# Reading a spring lattice from its phonon angular momentum

## The lattice and the readings

A model honeycomb monolayer has two atoms of equal mass $m$ per cell, moving in the plane. Each bond is a spring with constant $K_L$ along the bond and $K_T$ across it. The layer is magnetised along $z$, and a Raman spin-phonon term of strength $\lambda$ couples this magnetisation to the atomic motion. The magnetisation, and with it $\lambda$, is taken as the same at both temperatures below.

The mass is assumed to be 30 amu and the ratio $r=K_T/K_L$ is assumed to be 0.25. The unknowns are $\lambda$ and $K_L$.

The readings below were made for this exercise and rounded as data are. They give the equilibrium phonon angular momentum per atom, $j=J_z/(2N)$ for $N$ cells, with independent standard uncertainties. The temperatures count as free of error.

| | $T$ (K) | $j/\hbar$ | uncertainty |
|---|---|---|---|
| 1 | 400 | 0.00570 | 0.00001 |
| 2 | 200 | 0.01087 | 0.00002 |

## Step 1: the angular momentum of a mode

Let $u$ be displacements multiplied by $\sqrt m$, and let

$$\epsilon=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad M_z=-i\epsilon$$

act on the $(x,y)$ components of each atom. The Hamiltonian is

$$H=\tfrac12 v^Tv+\tfrac12u^TDu,\qquad v=p-\lambda\epsilon u .$$

Expanding $v^Tv$ produces the Raman term $\lambda\sum(u_xp_y-u_yp_x)$, with the sum over atoms. Hamilton's equations give $\dot u=v$ and $\dot v=-Du-2\lambda\epsilon v$. The angular momentum of the moving atoms is $J_z=\sum(u_xv_y-u_yv_x)$.

A mode $u\propto e\,e^{-i\Omega t}$ obeys

$$(D+2\lambda\Omega M_z-\Omega^2)e=0,\qquad e^\dagger e-\frac{\lambda}{\Omega}e^\dagger M_ze=1 .$$

The second relation is the normalisation that gives each quantum the energy $\hbar\Omega$. In thermal equilibrium

$$J_z=\sum_{k,s}l_{ks}\left(n_{ks}+\tfrac12\right),\qquad l_{ks}=\hbar\,e^\dagger M_ze ,$$

where $n$ is the Bose occupation and $s$ runs over the positive-frequency branches.

**Stop and predict.** What is $J_z$ when $\lambda=0$?

**Answer.** It is zero at every temperature. Without $\lambda$, $D(-k)=D(k)^*$ lets us choose $e(-k)=e(k)^*$ at equal frequency. Since $M_z^*=-M_z$, this gives $l(-k)=-l(k)$, and the two terms cancel. A nonzero reading therefore requires $\lambda\neq0$.

## Step 2: what survives at high temperature

With $y=\hbar\Omega/k_BT$ and $y<2\pi$,

$$n+\tfrac12=\frac1y+\frac y{12}-\frac{y^3}{6!}+\frac{y^5}{6\cdot7!}-\dots$$

The first term grows with temperature.

**Stop and predict.** Does $J_z$ grow with it?

**Answer.** We need the sums $\sum l\,\Omega^p$ for odd $p$. Put $z=(u,v)$ at wavevector $k$. The equations of motion and the commutators are

$$\dot z=Chz,\quad [z,z^\dagger]=i\hbar C,\quad C=\begin{pmatrix}0&1\\-1&-2\lambda\epsilon\end{pmatrix},\quad h=\begin{pmatrix}D&0\\0&1\end{pmatrix}.$$

The modes are eigenvectors $w$ of $G=iCh$ with eigenvalue $\Omega$. The negative eigenvalues at $k$ belong to the conjugated modes of $-k$. Inserting the mode expansion into the commutator gives $\sum\mathrm{sgn}(\Omega)\,ww^\dagger=i\hbar C$. Each factor $G$ then brings down one factor $\Omega$, so for odd $p$

$$\sum_{k,s}l\,\Omega^p=\sum_k\mathrm{Tr}\,\epsilon^T\left[\hbar G^p\,iC\right]_{uv},$$

where $uv$ marks the upper right block.

For $p=-1$ the bracket is $\hbar h^{-1}$, which has no $uv$ block. Hence $\sum l/\Omega=0$, and the growing term drops out. The uniform translations at $k=0$, for which $D$ has no inverse, are left out of the sum.

For $p=1$ the block is $2\hbar\lambda\epsilon$. For $p=3$ it is $2\hbar\lambda(D\epsilon+\epsilon D)+8\hbar\lambda^3\epsilon$. Per atom these give

$$\sum l\,\Omega\to4\hbar\lambda,\qquad \sum l\,\Omega^3\to8\hbar\lambda(\Omega_s^2+2\lambda^2),\qquad \Omega_s^2=\frac{3(K_L+K_T)}{2m}.$$

Here $\Omega_s^2$ is the diagonal element of $D$, the restoring force on one atom with all others held.

**Stop and predict.** Which unknown sets the leading high-temperature value of $Tj$?

**Answer.** It is $\lambda$ alone: the $p=1$ sum contains no spring constant, and $j\to\hbar^2\lambda/(3k_BT)$. The springs enter through the departure from this $1/T$ law.

## Step 3: one more term

We now work to first order in $\lambda$. For $p=5$ the block is $2\hbar\lambda(D^2\epsilon+D\epsilon D+\epsilon D^2)$. In the average over $k$, products of two different bonds carry phases that cancel. Write $\kappa=K/m$, and let $k_b$ be the $2\times2$ spring matrix of a bond divided by $m$. Each bond contributes $\mathrm{Tr}\,k_b^2=\kappa_L^2+\kappa_T^2$ and $\mathrm{Tr}\,\epsilon^Tk_b\epsilon k_b=2\kappa_L\kappa_T$. The result per atom is

$$12\hbar\lambda\left(\Omega_s^4+\kappa_L^2+\kappa_L\kappa_T+\kappa_T^2\right)=12\hbar\lambda\,g\,\Omega_s^4,\qquad g=1+\frac{4(1+r+r^2)}{9(1+r)^2}.$$

Collecting the terms with $x=\hbar\Omega_s/k_BT$,

$$\boxed{\frac{j}{\hbar}=\frac{\hbar\lambda}{3k_BT}\,B(x),\qquad B(x)=1-\frac{x^2}{30}+\frac{g\,x^4}{28\cdot30}}$$

This form assumes small $\lambda/\Omega_s$, every $y$ below $2\pi$, and a series cut after $y^5$. The inferred values will let us check all three premises.

## Step 4: invert

**Stop and predict.** Which combination of the readings removes $\lambda$?

**Answer.** The ratio

$$\rho=\frac{T_1j_1}{T_2j_2}=\frac{B(x_1)}{B(x_2)}$$

does. Its value is 1.049. Let $X=x_1^2$ and $\tau=T_1/T_2$, so that $x_2^2=\tau^2X$. Then $aX^2-bX+c=0$ with

$$a=\frac{g(\rho\tau^4-1)}{28\cdot30},\qquad b=\frac{\rho\tau^2-1}{30},\qquad c=\rho-1 .$$

Dropping the $g$ term gives $X=c/b$, and hence a first estimate $\hbar\Omega_s=$ 23.3 meV. With the $g$ term kept, the root that goes over into $c/b$ as $g\to0$ is

$$X=\frac{b-\sqrt{b^2-4ac}}{2a}.$$

Its value is 0.524, which gives $\hbar\Omega_s=$ 25.0 meV. The coupling and the springs follow from

$$\hbar\lambda=\frac{3k_BT_1}{B(x_1)}\,\frac{j_1}{\hbar},\qquad K_L=\frac{2m\Omega_s^2}{3(1+r)},\qquad K_T=rK_L .$$

The values are $\hbar\lambda=$ 0.600 meV, $K_L=$ 38.2 N/m and $K_T=$ 9.55 N/m.

## Step 5: carry the errors through

**Stop and predict.** The two readings have similar relative uncertainties. Will $\lambda$ and $K_L$ inherit similar ones?

**Answer.** Let $\delta_i$ be the relative error of $j_i$, and define

$$\beta_i=-\frac{d\ln B(x_i)}{d\ln X}=\frac{1}{B(x_i)}\left(\frac{x_i^2}{30}-\frac{2g\,x_i^4}{28\cdot30}\right).$$

Differentiating $\ln\rho=\ln B(x_1)-\ln B(x_2)$ gives

$$\frac{dX}{X}=\frac{\delta_1-\delta_2}{\beta_2-\beta_1},\qquad \frac{d\lambda}{\lambda}=\delta_1+\beta_1\frac{dX}{X}=\frac{\beta_2\delta_1-\beta_1\delta_2}{\beta_2-\beta_1}.$$

For independent errors with relative standard deviations $\sigma_1$ and $\sigma_2$,

$$\frac{\sigma_{K_L}}{K_L}=\frac{2\sigma_{\Omega_s}}{\Omega_s}=\frac{\sqrt{\sigma_1^2+\sigma_2^2}}{\beta_2-\beta_1},\qquad \frac{\sigma_\lambda}{\lambda}=\frac{\sqrt{\beta_2^2\sigma_1^2+\beta_1^2\sigma_2^2}}{\beta_2-\beta_1}.$$

Here $\beta_1=$ 0.0169 and $\beta_2=$ 0.0593. Their small difference stands in the denominator for $K_L$ and amplifies the error of the ratio by a factor 23.6. For $\lambda$ the numerator is small as well.

The curve from reading 2, at 200 K, rises more steeply than the one from reading 1, at 400 K, and the two cross at the inferred values. Each curve shows the $\hbar\lambda$ that one reading alone requires for a given $\hbar\Omega_s$, according to the boxed formula with $r=$ 0.25 held fixed. Because both slopes are small, a slight vertical shift of either curve moves the crossing far along $\hbar\Omega_s$ but only a little in $\hbar\lambda$.

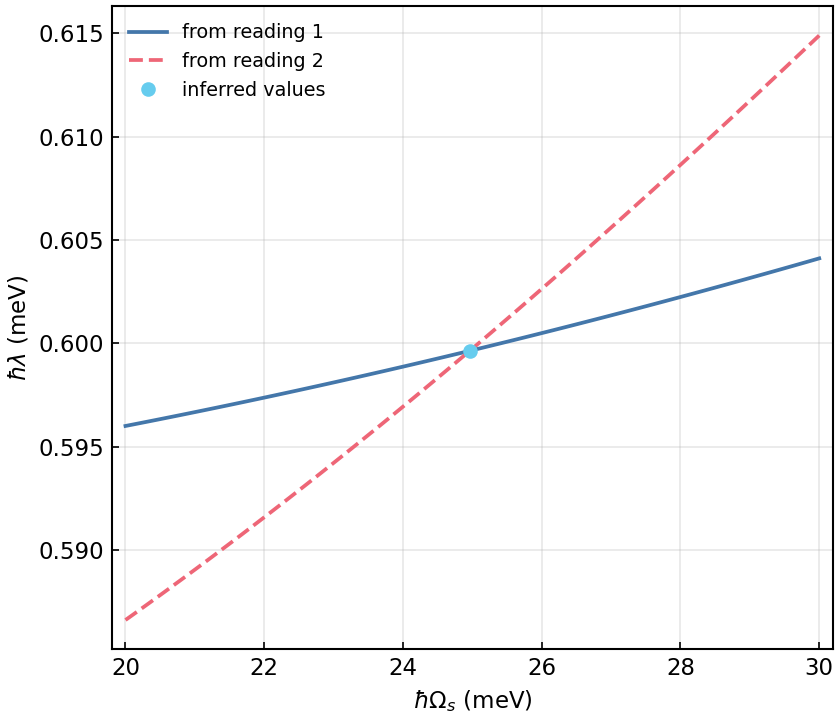

| Quantity | Inferred value | Standard uncertainty |
|---|---|---|
| $\hbar\lambda$ (meV) | 0.5996 | 0.0015 |
| $\hbar\Omega_s$ (meV) | 25.0 | 0.75 |
| $K_L$ (N/m) | 38.2 | 2.3 |

The relative uncertainty is 0.26 percent for $\lambda$ and 6.0 percent for $K_L$. The assumed $m$ and $r$ are held fixed in these figures.

The $g$ term moved $\hbar\Omega_s$ by more than its standard uncertainty, so leaving it out would have biased the answer.

**Stop and predict.** Suppose both readings are too large by the same fraction. Which unknown suffers?

**Answer.** Setting $\delta_1=\delta_2$ gives $dX=0$. The springs are unaffected, and $\lambda$ is too large by that same fraction.

## Step 6: check the premises

The term $2\lambda^2$ dropped beside $\Omega_s^2$ is a fraction 0.0012 of it, so the inferred coupling is weak in the sense used.

The off-diagonal blocks of $D$ have norm at most $\Omega_s^2$, so no eigenvalue of $D$ exceeds $2\Omega_s^2$. The mode equation then limits $\Omega$ to $\sqrt{2\Omega_s^2+\lambda^2}+\lambda$. At the lower temperature this gives $y\le$ 2.08, below $2\pi$.

For the cut series, return to the full Bose factor. The identity of Step 2 holds for odd functions of $\Omega$ as well as odd powers, so

$$J_z=\sum_k\mathrm{Tr}\,\epsilon^T\left[\frac\hbar2\coth\!\left(\frac{\hbar G}{2k_BT}\right)iC\right]_{uv}.$$

Take a mesh of four wavevectors, at which the two independent phases between neighbouring cells are $\pm\pi/2$. With the inferred parameters it gives $j/\hbar=$ 0.005700 at 400 K and 0.01086 at 200 K. Both agree with the readings within their standard uncertainties.

## Step 7: predict something new

At $k=0$ the two atoms of a cell can move against each other, with restoring constant $2\Omega_s^2$. Circular motion $e\propto(1,\pm i)$ on each atom gives $\Omega^2\mp2\lambda\Omega-2\Omega_s^2=0$, hence

$$\Omega_\pm=\bar\Omega\pm\lambda,\qquad \bar\Omega=\sqrt{2\Omega_s^2+\lambda^2},\qquad l_\pm=\pm\hbar\frac{\Omega_\pm}{\bar\Omega}.$$

**Stop and predict.** At $T=0$ no quanta are excited. Does this pair still carry angular momentum?

**Answer.** Yes. The zero-point part is $\tfrac12(l_++l_-)=\hbar\lambda/\bar\Omega$, which is 0.0170 $\hbar$ for the inferred parameters. At high temperature the leading terms cancel, because $l_+/\Omega_++l_-/\Omega_-=0$.

The predicted energies $\hbar\Omega_\pm$ are 35.9 meV and 34.7 meV. Their separation $2\hbar\lambda$ provides a second route to $\lambda$, and their product $2\hbar^2\Omega_s^2$ a second route to $K_L+K_T$.